# Crossover from mononuclear to multinuclear layer growth

## Premises and conventions

A flat, step-free, circular face has area $S$ and diameter $D=2\sqrt{S/\pi}$. Deposition starts at $t=0$ at fixed overpotential.

1. **Nucleation.** Nuclei appear as a Poisson process, uniform in space and time, at rate $J$ per area and time, on bare face and on islands alike.
2. **Spreading.** A nucleus starts with zero radius and grows as a disc one layer high. Its step advances at constant speed $v$ in all directions. Discs of the same level merge. Steps vanish at the edge of the face, which creates no steps.
3. **Charge.** One complete layer takes the charge $q$ per area. Deposition currents are counted positive, and no other current is included.

Let $h(x,t)$ be the number of layers at point $x$. The charge passed per area by time $t$ is $q$ times the face average of $h$. If the mean of $h$ grows as $Rt$ at every point, the mean current density is therefore
$$\bar i=qR .$$
The task is to find $R(J,v,S)$.

**Result.** With a pure number $C$,
$$\bar i\simeq qJS\quad (S\ll (v/J)^{2/3}),\qquad \bar i\simeq Cq\,(Jv^2)^{1/3}\quad (S\gg (v/J)^{2/3}),$$
and the two laws meet at $S_\times=C\,(v/J)^{2/3}$.

## Step 1: height as a longest chain

Call a sequence of nuclei $(x_1,t_1),\dots,(x_n,t_n)$ a *chain* if
$$|x_{k+1}-x_k|\le v\,(t_{k+1}-t_k).$$
Each nucleus then lands inside the disc of the one before. The chain *reaches* $(x,t)$ if also $|x-x_n|\le v(t-t_n)$.

**Claim.** $h(x,t)$ is the length of the longest chain that reaches $(x,t)$.

*Nesting.* If one nucleus lands inside the disc of another, the triangle inequality keeps its disc inside the older one, since both radii grow at $v$. Upper steps never overtake lower ones.

*Height $n$ implies a chain of length $n$.* If $h(x,t)\ge n$, then $x$ lies in the disc of a nucleus of level $n$. That nucleus landed where the height was $n-1$. Repeat the argument down to level 1.

*A chain of length $n$ implies height at least $n$.* The first nucleus has level at least 1. Each later one lands on the disc of its predecessor, so its level is at least one higher. The last has level at least $n$, and its disc covers $x$ at time $t$. $\square$

The face is convex, so the straight path between two of its points stays on it, and $|x-y|/v$ is the spreading time between them.

## Step 2: the rate exists and has a scaling form

Let $M(t)$ be the length of the longest chain on the face up to time $t$. A chain up to $t+t'$ splits at $t$ into two chains, one in each time window. Nucleation is uniform in time, so
$$\langle M(t+t')\rangle\le\langle M(t)\rangle+\langle M(t')\rangle .$$
By Fekete's lemma the limit $R=\lim_{t\to\infty}\langle M(t)\rangle/t$ exists.

Every chain reaches every point of the face after a further time $D/v$ at most. Hence
$$M(t-D/v)\le h(x,t)\le M(t),$$
and the mean height grows at the same rate $R$ at every point.

Now measure length and time in the units
$$\ell=(v/J)^{1/3},\qquad t_0=(Jv^2)^{-1/3}.$$
Then $\ell/t_0=v$ and $J\ell^2t_0=1$, so both step speed and nucleation rate become 1. One parameter remains, the scaled area:
$$R=(Jv^2)^{1/3}f(\sigma),\qquad \sigma=\frac{S}{\ell^2}=S\left(\frac{J}{v}\right)^{2/3}.$$

The function $f$ does not decrease. A larger disc contains the smaller concentric one, and every chain on the smaller disc is also a chain on the larger.

## Step 3: small face, one nucleus per layer

**Upper bound.** A chain has no more members than there are nuclei. Their mean number up to $t$ is $JSt$, so $R\le JS$.

**Lower bound.** Build a chain as follows. After each chosen nucleus wait the time $D/v$, then choose the next nucleus that appears anywhere on the face. Its distance from the last is at most $D$, so the chain condition holds. The further wait is exponential with mean $1/(JS)$, so the mean gap is $D/v+1/(JS)$. The renewal theorem gives the rate of this chain, and the longest chain is at least as long:
$$\frac{JS}{1+JSD/v}\;\le\; R\;\le\; JS .$$

With $D=2\sqrt{S/\pi}$,
$$\frac{JSD}{v}=\frac{2}{\sqrt\pi}\,\sigma^{3/2}.$$
As $\sigma\to0$ both bounds merge, and
$$\bar i\to qJS .$$

The same parameter states what "mononuclear" means. A disc covers the whole face within $D/v$ of its nucleation. The probability that no further nucleus appears in that time is $e^{-JSD/v}$, which tends to 1 as $\sigma\to0$. One nucleus then completes the layer. The step speed drops out because the wait for a nucleus sets the pace.

## Step 4: large face, upper bound

Count the chains of length $n$ that reach a given $(x,t)$. Go back in time from $(x,t)$ and let $s_1,\dots,s_n$ be the successive time gaps. For a gap $s_k$ the earlier nucleus lies in a disc of area $\pi v^2s_k^2$ at most, since the edge may cut part of it off. The mean number of such chains is therefore at most
$$K_n=(\pi Jv^2)^n\int_{s_1+\dots+s_n\le t}s_1^2\cdots s_n^2\;ds_1\cdots ds_n .$$
This is a Dirichlet integral with value $\Gamma(3)^n\,t^{3n}/\Gamma(3n+1)$. Hence
$$K_n=\frac{(2\pi Jv^2)^n\,t^{3n}}{(3n)!}=\frac{(bt)^{3n}}{(3n)!},\qquad b=(2\pi Jv^2)^{1/3}.$$

A probability of at least one chain cannot exceed the mean number of chains, so $P(h\ge n)\le K_n$. The series for $e^m$ contains the term $m^m/m!$, so $m!\ge(m/e)^m$. With $m=3n$,
$$K_n\le\left(\frac{e\,bt}{3n}\right)^{3n}.$$

Take any $\varepsilon>0$ and set $n_0=(1+\varepsilon)\,e\,bt/3$. For $n\ge n_0$ the bracket is at most $1/(1+\varepsilon)$. Use $\langle h\rangle=\sum_{n\ge1}P(h\ge n)$, with $P\le1$ below $n_0$ and $P\le K_n$ from $n_0$ on:
$$\langle h\rangle\le n_0+\sum_{n\ge1}(1+\varepsilon)^{-3n}.$$
The sum is finite and independent of $t$. Divide by $t$, let $t\to\infty$, then $\varepsilon\to0$:
$$R\le\frac{e}{3}(2\pi)^{1/3}\,(Jv^2)^{1/3}\qquad\text{for every }S .$$

So $f$ is bounded. It also does not decrease, and therefore it has a limit:
$$C=\lim_{\sigma\to\infty}f(\sigma)\le\frac e3(2\pi)^{1/3}.$$

## Step 5: large face, lower bound

It remains to show that $C$ is not zero. Extend the Poisson process to the whole plane. Start at the centre of the face and choose the first later nucleus that lies within $vs$ of the start, where $s$ is the time elapsed. Repeat from that nucleus.

**Gap.** The probability that no nucleus has qualified up to $s$ is
$$\exp\!\left(-J\int_0^s\pi v^2s'^2\,ds'\right)=\exp\!\left(-\frac{\pi Jv^2s^3}{3}\right).$$
Its integral over $s$ is the mean gap:
$$\tau=\int_0^\infty e^{-\pi Jv^2s^3/3}\,ds=\Gamma\!\left(\tfrac43\right)\left(\frac{3}{\pi Jv^2}\right)^{1/3}.$$
Each new search uses later times alone, so the gaps are independent.

**Drift.** The chosen nucleus is uniformly distributed in a disc of radius $vs$, with mean square displacement $v^2s^2/2$. Averaged over the gap,
$$d^2=\frac{v^2\langle s^2\rangle}{2},\qquad \langle s^2\rangle=\Gamma\!\left(\tfrac53\right)\left(\frac{3}{\pi Jv^2}\right)^{2/3}.$$
The displacements are independent with zero mean. After $n$ gaps the root mean square distance from the centre is $d\sqrt n$, and the mean distance is no larger.

**Cycles.** After $n$ nuclei, at distance $r_n$ from the centre, wait the time $r_n/v$ and restart at the centre. The mean duration of a cycle is at most $n\tau+\sqrt n\,d/v$. Keep the $n$ nuclei of a cycle if all lie on the face, and otherwise drop them all. The discs of the kept nuclei reach the centre before the next cycle starts, so kept cycles join into one chain on the face.

Let $p_n(S)$ be the probability that a cycle is kept. By the renewal-reward theorem,
$$R\ge\frac{n\,p_n(S)}{n\tau+\sqrt n\,d/v}.$$
For fixed $n$, $p_n(S)\to1$ as $S\to\infty$. Then let $n\to\infty$. The return time drops out as $1/\sqrt n$, and $C\,(Jv^2)^{1/3}\ge1/\tau$. Together with Step 4,
$$\frac{(\pi/3)^{1/3}}{\Gamma(4/3)}\;\le\; C\;\le\;\frac e3(2\pi)^{1/3},$$
that is, $C$ lies between 1.14 and 1.67. For $\sigma\to\infty$,
$$\bar i\to C\,q\,(Jv^2)^{1/3}.$$
The area has dropped out.

## Step 6: the crossover area

Define $S_\times$ as the area at which the two limiting laws give the same current:
$$qJS_\times=Cq\,(Jv^2)^{1/3}.$$
Divide by $qJ$:
$$\boxed{\,S_\times=C\left(\frac vJ\right)^{2/3}\,}$$

Consequences:

- $R\le JS$ holds for every $S$, and $f\le C$ because $f$ does not decrease. The mean current density therefore lies on or below both limiting laws at every area.
- Far below the crossover $\bar i\propto J^1v^0S^1$. Far above it $\bar i\propto J^{1/3}v^{2/3}S^0$.
- Raising $J$ by a factor 8 at fixed $v$ lowers $S_\times$ by a factor 4. Raising $v$ by a factor 8 at fixed $J$ raises it by a factor 4.

## Numerical illustration: model of a nanoscale Cu(111) facet

The facet is a disc of diameter 20 nm. The model takes these assumed parameters:

- fcc lattice parameter $a=$ 0.36 nm
- electrons per deposited atom $z=$ 2
- nucleation rate $J=$ 10¹¹ cm$^{-2}$ s$^{-1}$
- step speed $v=$ 1000 nm/s

The results are the model's.

**Charge per layer.** Two shortest lattice vectors in a (111) plane have length $a/\sqrt2$ and enclose $60^\circ$ or $120^\circ$. The area per atom is $\sqrt3\,a^2/4$, so
$$q=\frac{4ze}{\sqrt3\,a^2},$$
where $e$ here is the elementary charge. This gives $q=$ 5.71 C/m$^2$.

**Regime.** The facet area is $S=$ 314 nm$^2$. The mean wait for a nucleus is $1/(JS)=$ 3.18 s, and a layer is complete at most $D/v=$ 0.0200 s after its nucleation. The ratio is $JSD/v=$ 0.00628.

**Current density.** Step 3 gives
$$\frac{qJS}{1+JSD/v}\le\bar i\le qJS,$$
so $\bar i$ lies between 1.783 and 1.794 A/m$^2$. The bounds differ by less than one percent, and the facet grows in the mononuclear regime.

**Crossover.** With the two bounds on $C$:

| Quantity | lower bound | upper bound |
|---|---|---|
| $C$ | 1.14 | 1.67 |
| $S_\times$ (nm$^2$) | 1.14 × 10⁴ | 1.67 × 10⁴ |
| crossover diameter (nm) | 120 | 146 |
| large-face $\bar i$ (A/m$^2$) | 64.9 | 95.5 |

The facet diameter is below the lower bound on the crossover diameter. At the same $J$ and $v$, the mean current density of this facet is below the large-face value because each layer must wait for its single nucleus.

Step 6 equates the two limiting laws, which are plotted here against the face diameter at fixed $J=$ 10¹¹ cm$^{-2}$ s$^{-1}$, $v=$ 1000 nm/s and $q=$ 5.71 C/m$^2$. The small-face law meets the large-face law between 120 and 146 nm, depending on the value of $C$ within its bounds. At the model facet the lower bound of Step 3 almost coincides with $qJS$, and towards the crossover it drops clearly below.

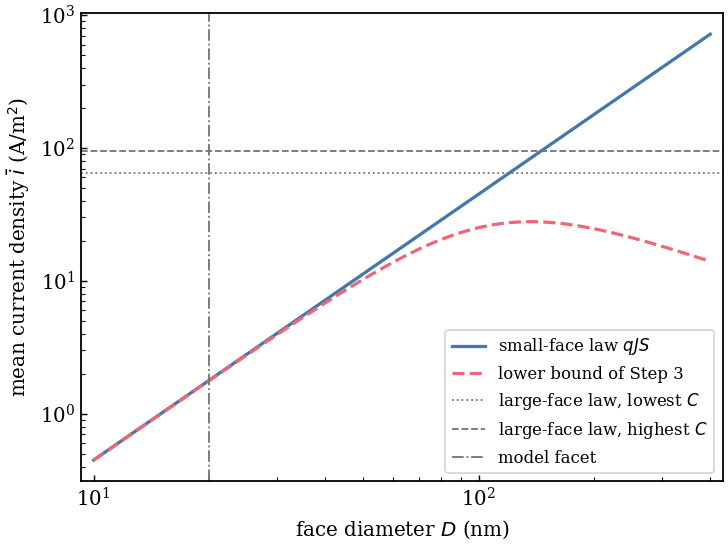

